# Backing speed of a high-vacuum pump when the foreline conductance depends on pressure

## Statement

A high-vacuum pump takes in gas at pressure $p$ with speed $S$ and tolerates a pressure of at most $p_c$ at its outlet. The backing speed $S_b$ at that outlet must satisfy

$$S_b \ge S_0 \equiv \frac{S\,p}{p_c}. \tag{1}$$

If a foreline of constant conductance $C$ joins the outlet to the forepump, the speed $S_f$ at the inlet of the forepump must satisfy

$$S_f \ge S_{\mathrm{const}} \equiv \frac{S_0\,C}{C-S_0}, \qquad C>S_0 . \tag{2}$$

The assumption examined here is that the conductance is constant. Equation (1) is independent of it, and equation (2) rests on it. Let $c(P)$ be the conductance of the line at pressure $P$ in the limit of a small pressure drop, and let (2) be evaluated with the value at the critical pressure. Define

$$C=c(p_c), \qquad x=\frac{S_0}{C}, \qquad w=\frac{p_c\,c'(p_c)}{C}. \tag{3}$$

Here $x$ measures the load on the line, and $w$ is the logarithmic slope of its conductance at $p_c$. A constant conductance has $w=0$.

**First correction.** The least forepump speed $S_{\min}$ differs from $S_{\mathrm{const}}$ by the fraction

$$\delta \equiv \frac{S_{\min}}{S_{\mathrm{const}}}-1=\frac{w}{2}\,x^2+O(x^3). \tag{4}$$

**Closed form.** For laminar flow in a long tube with slip at the wall, $c(P)$ is linear in $P$, with $0<w\le 1$. Then

$$S_{\min}=\frac{S_0}{1-y}, \qquad y=\frac{2x}{1+\sqrt{1-2wx}}, \tag{5}$$

and the condition $C>S_0$ is replaced by the stricter one

$$C>\frac{S_0}{1-w/2}. \tag{6}$$

**Size.** Take an oil diffusion pump on an evaporator, with $p_c=$ 50 Pa and an assumed speed of 1000 L/s at an assumed inlet pressure of 0.1 Pa. The foreline has an assumed length of 2 m and carries the model gas specified below. For an assumed bore of 25 mm, the leading term of (4) is 0.98 % and the full correction is 1.3 %. For an assumed bore of 20 mm they are 5.6 % and 16 %.

## Premises and conventions

The gas is ideal and has one temperature $T$ at the pump ports and along the foreline. The throughput $Q$ through a cross-section is the pressure there times the volume flow rate. It equals $k_BT$ times the number of molecules passing per unit time. The speed at a port is the throughput divided by the pressure at that port, so each speed below is the value at the working pressure of its port.

The flow is steady, and no gas is added or removed between the inlet of the high-vacuum pump and the inlet of the forepump. The same throughput

$$Q=S\,p=S_0\,p_c$$

therefore passes every cross-section. The limit $p_c$ is a given number at this throughput.

The foreline is uniform and has length $L$. The coordinate $z$ runs in the direction of flow, from the outlet of the high-vacuum pump at $z=0$ to the forepump at $z=L$. The local pressure is $P(z)$, with end values $P(0)=p_1$ and $P(L)=p_2$. Thus $S_b=Q/p_1$ and $S_f=Q/p_2$.

## Proof

### Where the assumption enters

The operating condition is $p_1\le p_c$. Since $p_1=Sp/S_b$, this is the same as $S_b\ge Sp/p_c$, which is (1). No property of the foreline has been used.

The conductance of the line is its throughput divided by its pressure drop. If this ratio is a constant $C$, then

$$p_1=p_2+\frac{Q}{C}=Q\left(\frac{1}{S_f}+\frac{1}{C}\right).$$

The condition $p_1\le p_c$ becomes

$$\frac{1}{S_f}\le\frac{1}{S_0}-\frac{1}{C}.$$

A finite positive $S_f$ can meet it if and only if $C>S_0$, and taking reciprocals gives (2).

The assumption enters when this inequality is solved for $S_f$ with $C$ held fixed. A faster forepump lowers $p_2$, and with it the pressures along the line. If the conductance depends on those pressures, the right-hand side is itself a function of $S_f$.

### The line with a pressure-dependent conductance

Replace the constant conductance by a local law, in which the throughput is proportional to the pressure gradient and the coefficient depends on the local pressure:

$$Q=-L\,c(P)\,\frac{dP}{dz}. \tag{7}$$

The function $c$ is taken to be positive for $P>0$ and twice continuously differentiable. Because $Q$ is independent of $z$, integration over the length of the line gives

$$Q=\int_{p_2}^{p_1}c(P)\,dP . \tag{8}$$

For a small drop this reduces to $Q=c(P)(p_1-p_2)$, in agreement with the definition of $c$ in the statement.

At fixed $Q$, equation (8) gives $dp_1/dp_2=c(p_2)/c(p_1)>0$. The outlet pressure therefore falls as the forepump is made faster, and the least admissible speed is the one that makes $p_1=p_c$. In this limiting state write

$$p_2=p_c\,(1-y),$$

so that $y$ is the fraction of $p_c$ lost along the line. The forepump speed is then

$$S_{\min}=\frac{Q}{p_2}=\frac{S_0}{1-y}. \tag{9}$$

To find $y$, substitute $P=p_c(1-t)$ in (8) and divide by $Cp_c$:

$$x=\int_0^y\frac{c\big(p_c(1-t)\big)}{C}\,dt . \tag{10}$$

For a constant conductance the integrand is 1. Then $y=x$, and (9) returns $S_{\mathrm{const}}=S_0/(1-x)$, which is (2).

### The first correction

By Taylor's theorem and the definitions (3), the integrand of (10) is $1-wt+O(t^2)$. Hence

$$x=y-\frac{w}{2}\,y^2+O(y^3),$$

and inversion of the series gives

$$y=x+\frac{w}{2}\,x^2+O(x^3).$$

Dividing (9) by $S_{\mathrm{const}}$ yields

$$\delta=\frac{1-x}{1-y}-1=\frac{y-x}{1-y}. \tag{11}$$

The numerator is $wx^2/2+O(x^3)$ and the denominator is $1+O(x)$, which proves (4).

The correction is of second order because it is a product of two first-order quantities. To leading order the line loses the fraction $x$ of the pressure $p_c$. Its mean pressure then lies below $p_c$ by the fraction $x/2$, so its conductance lies below $C$ by the fraction $wx/2$. The drop needed to carry $Q$ grows by that same fraction of itself.

### The conductance of a long tube

Let the foreline be a straight circular tube of radius $a\ll L$. The flow is laminar, the pressure is uniform over each cross-section, and the viscosity $\eta$ is independent of pressure. The model omits the inertia of the gas, the viscous stresses due to axial velocity gradients, and end effects. The axial velocity $u(r)$ at distance $r$ from the axis then obeys

$$\frac{\eta}{r}\frac{d}{dr}\left(r\frac{du}{dr}\right)=\frac{dP}{dz}.$$

At the wall the gas is taken to slip according to $u(a)=-\zeta\,u'(a)$. The slip length is $\zeta=b/P$, where $b\ge0$ is a constant. The solution that is regular on the axis is

$$u(r)=-\frac{1}{4\eta}\frac{dP}{dz}\left(a^2-r^2+2a\zeta\right).$$

Integrating over the cross-section and multiplying by $P$ gives

$$Q=P\int_0^a 2\pi r\,u\,dr=-\frac{\pi\left(a^4P+4a^3b\right)}{8\eta}\,\frac{dP}{dz}.$$

This has the form (7), with

$$c(P)=KP+C_s,\qquad K=\frac{\pi a^4}{8\eta L},\qquad C_s=\frac{\pi a^3 b}{2\eta L}. \tag{12}$$

The model takes (12) to hold at every pressure in the line, down to $P=0$. The quantities defined in (3) become

$$C=Kp_c+C_s,\qquad w=\frac{Kp_c}{Kp_c+C_s}=\frac{1}{1+4b/(a\,p_c)}. \tag{13}$$

Thus $0<w\le1$, and $w$ is independent of the length of the tube.

### Closed form and threshold

With the linear law (12), the integrand of (10) equals $1-wt$ without remainder, so

$$x=y-\frac{w}{2}\,y^2 . \tag{14}$$

A positive forepump pressure requires $y<1$. As $y$ runs from 0 to 1, the right-hand side of (14) rises monotonically from 0 to $1-w/2$. An admissible solution therefore exists if and only if $x<1-w/2$, which is (6). Equivalently, the throughput must be less than

$$Q_{\max}=C\,p_c\left(1-\frac{w}{2}\right), \tag{15}$$

the value of (8) for $p_1=p_c$ and $p_2=0$.

Under this condition $1-2wx>(1-w)^2$, so the quadratic (14) has real roots. The one between 0 and 1 is $y=\left(1-\sqrt{1-2wx}\right)/w$. Multiplying its numerator and denominator by $1+\sqrt{1-2wx}$ gives (5). Without slip, $w=1$, and the result reduces to

$$S_{\min}=\frac{S_0}{\sqrt{1-2S_0/C}},\qquad C>2S_0 .$$

The conductance demanded by the threshold is then twice that demanded by (2).

Inserting $y-x=wy^2/2$ from (14) into (11) gives the full correction. With the expansion $y=x+wx^2/2+w^2x^3/2+O(x^4)$, it reads

$$\delta=\frac{w\,y^2}{2(1-y)}=\frac{w}{2}\,x^2+\frac{w(1+w)}{2}\,x^3+O(x^4). \tag{16}$$

Since $x<y<1$, the closed expression exceeds $wx^2/2$. For this tube, equation (2) with $C=c(p_c)$ underestimates the required speed, and the leading term of (4) is a lower bound on the correction.

### Two consequences

**Outlet pressure with an uncorrected forepump.** Suppose the forepump has the speed $S_{\mathrm{const}}$, with $x<1$. Its inlet pressure is then $p_2=p_c(1-x)$. Write $p_1=p_c(1+\varepsilon)$. Equation (8) with the linear law, divided by $Cp_c$, becomes

$$x=\left(x-\frac{w}{2}\,x^2\right)+\left(\varepsilon+\frac{w}{2}\,\varepsilon^2\right),$$

where the brackets are the contributions from below and above $p_c$. The root with $p_1>p_2$ is

$$\varepsilon=\frac{\sqrt{1+w^2x^2}-1}{w}=\frac{w}{2}\,x^2+O(x^4). \tag{17}$$

It is positive, so the outlet pressure exceeds the critical value.

**Conductance at the mean pressure.** For a linear $c$, the integral (8) equals $(p_1-p_2)$ times the value of $c$ at the mean of the end pressures. In the limiting state this value is $\bar C=C(1-wy/2)$, and (14) gives $S_0/\bar C=y$. Therefore

$$S_{\min}=\frac{S_0\,\bar C}{\bar C-S_0}.$$

Equation (2) keeps its form if the conductance is taken at the mean pressure, which depends on the unknown $y$. Replacing $y$ by $x$ in $\bar C$ gives the explicit estimate

$$y\approx\frac{x}{1-wx/2}=x+\frac{w}{2}\,x^2+\frac{w^2}{4}\,x^3+O(x^4). \tag{18}$$

This contains the whole first correction and falls short of $y$ by $w^2x^3/4$ at leading order.

## Size of the correction for the evaporator

The assumed speed and inlet pressure of the diffusion pump give a throughput $Q=$ 100 Pa L/s. With $p_c=$ 50 Pa, equation (1) requires a backing speed of at least $S_0=$ 2 L/s at the outlet.

The model gas is at 300 K. It has an assumed molecular mass $m$ of 28 amu and an assumed viscosity of 1.8 × 10⁻⁵ Pa s. The slip constant is assumed to be $b=\eta\sqrt{2k_BT/m}$, which makes the slip length 0.152 mm at $p_c$. All the results that follow belong to this model.

For the line of length 2 m and bore $2a=$ 25 mm, equations (12) and (13) give $Kp_c=$ 13.3 L/s and $C_s=$ 0.647 L/s. Hence $C=$ 14.0 L/s, $w=$ 0.954 and $x=$ 0.143.

Equation (2) asks for a forepump speed of 2.334 L/s, which is 16.7 % above $S_0$. The first correction raises this speed by 0.98 %, and the cubic term of (16) adds a further 0.27 %. The closed form (5) gives $S_{\min}=$ 2.366 L/s, a full correction of 1.35 %, with the forepump inlet at 42.3 Pa. The estimate (18), inserted in (9), gives 2.363 L/s.

The table repeats the calculation at the same length for assumed bores of 40, 25, 20 and 16 mm. Its last column is the outlet pressure, from (17), that results when the forepump has the speed $S_{\mathrm{const}}$.

| Bore (mm) | $C$ (L/s) | $w$ | $x$ | $S_{\mathrm{const}}$ (L/s) | $S_{\min}$ (L/s) | $wx^2/2$ (%) | $\delta$ (%) | $p_1$ (Pa) |
|---|---|---|---|---|---|---|---|---|
| 40 | 89.9 | 0.971 | 0.0222 | 2.05 | 2.05 | 0.0240 | 0.0251 | 50.01 |
| 25 | 14.0 | 0.954 | 0.143 | 2.33 | 2.37 | 0.978 | 1.35 | 50.49 |
| 20 | 5.79 | 0.943 | 0.346 | 3.06 | 3.54 | 5.63 | 15.8 | 52.75 |
| 16 | 2.40 | 0.929 | 0.832 | 11.9 | none | – | – | 64.21 |

For the 40 mm bore, the leading term accounts for more than nine tenths of the correction. For the 20 mm bore, the full correction is more than twice the leading term.

The least forepump speed $S_{\min}$ climbs much more steeply than $S_{\mathrm{const}}$ as the bore narrows, as the plot shows for a line of length 2 m with $p_c=$ 50 Pa and $S_0=$ 2 L/s. The estimate (18), inserted in (9), lies between the two and recovers only part of the difference at the narrowest bores. Above about 25 mm the three curves nearly coincide, and they approach $S_0$ as the bore widens.

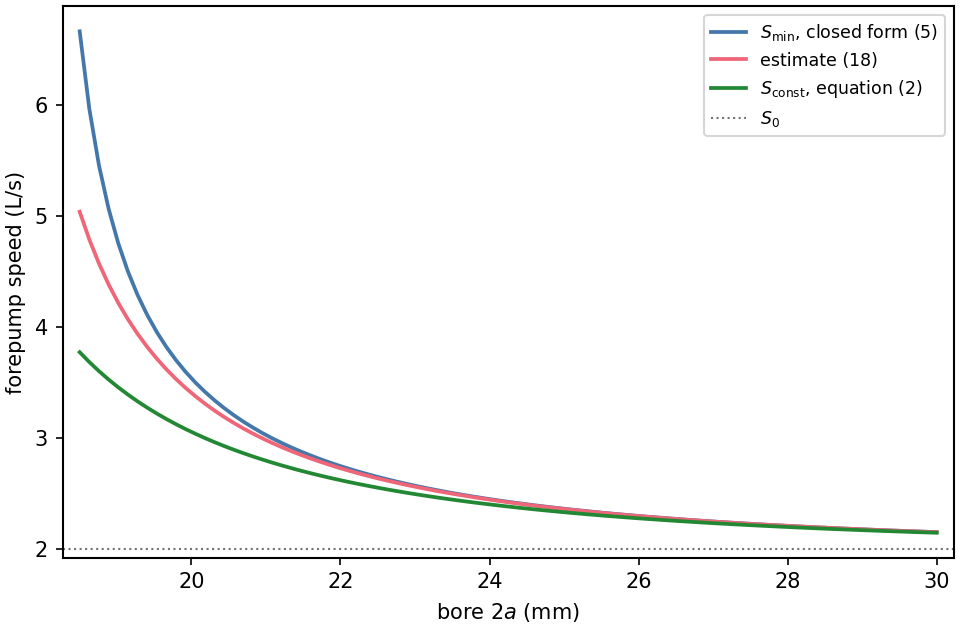

For the 16 mm bore, the two treatments disagree on whether the pump can be backed at all. Since $x<1$, equation (2) returns a finite speed. But $x$ exceeds $1-w/2=$ 0.535, so (6) is violated. By (15), this line carries less than 64.3 Pa L/s with its entrance at $p_c$, whatever the forepump, and that is below the required 100 Pa L/s.

The threshold also limits the length of the line. At fixed bore, $x$ is proportional to $L$ and $w$ does not change, so the greatest length allowed by (6) is $1-w/2$ times that allowed by (2). For the 25 mm bore, a constant conductance permits any length below 14.0 m, whereas the pressure-dependent conductance requires a length below 7.31 m.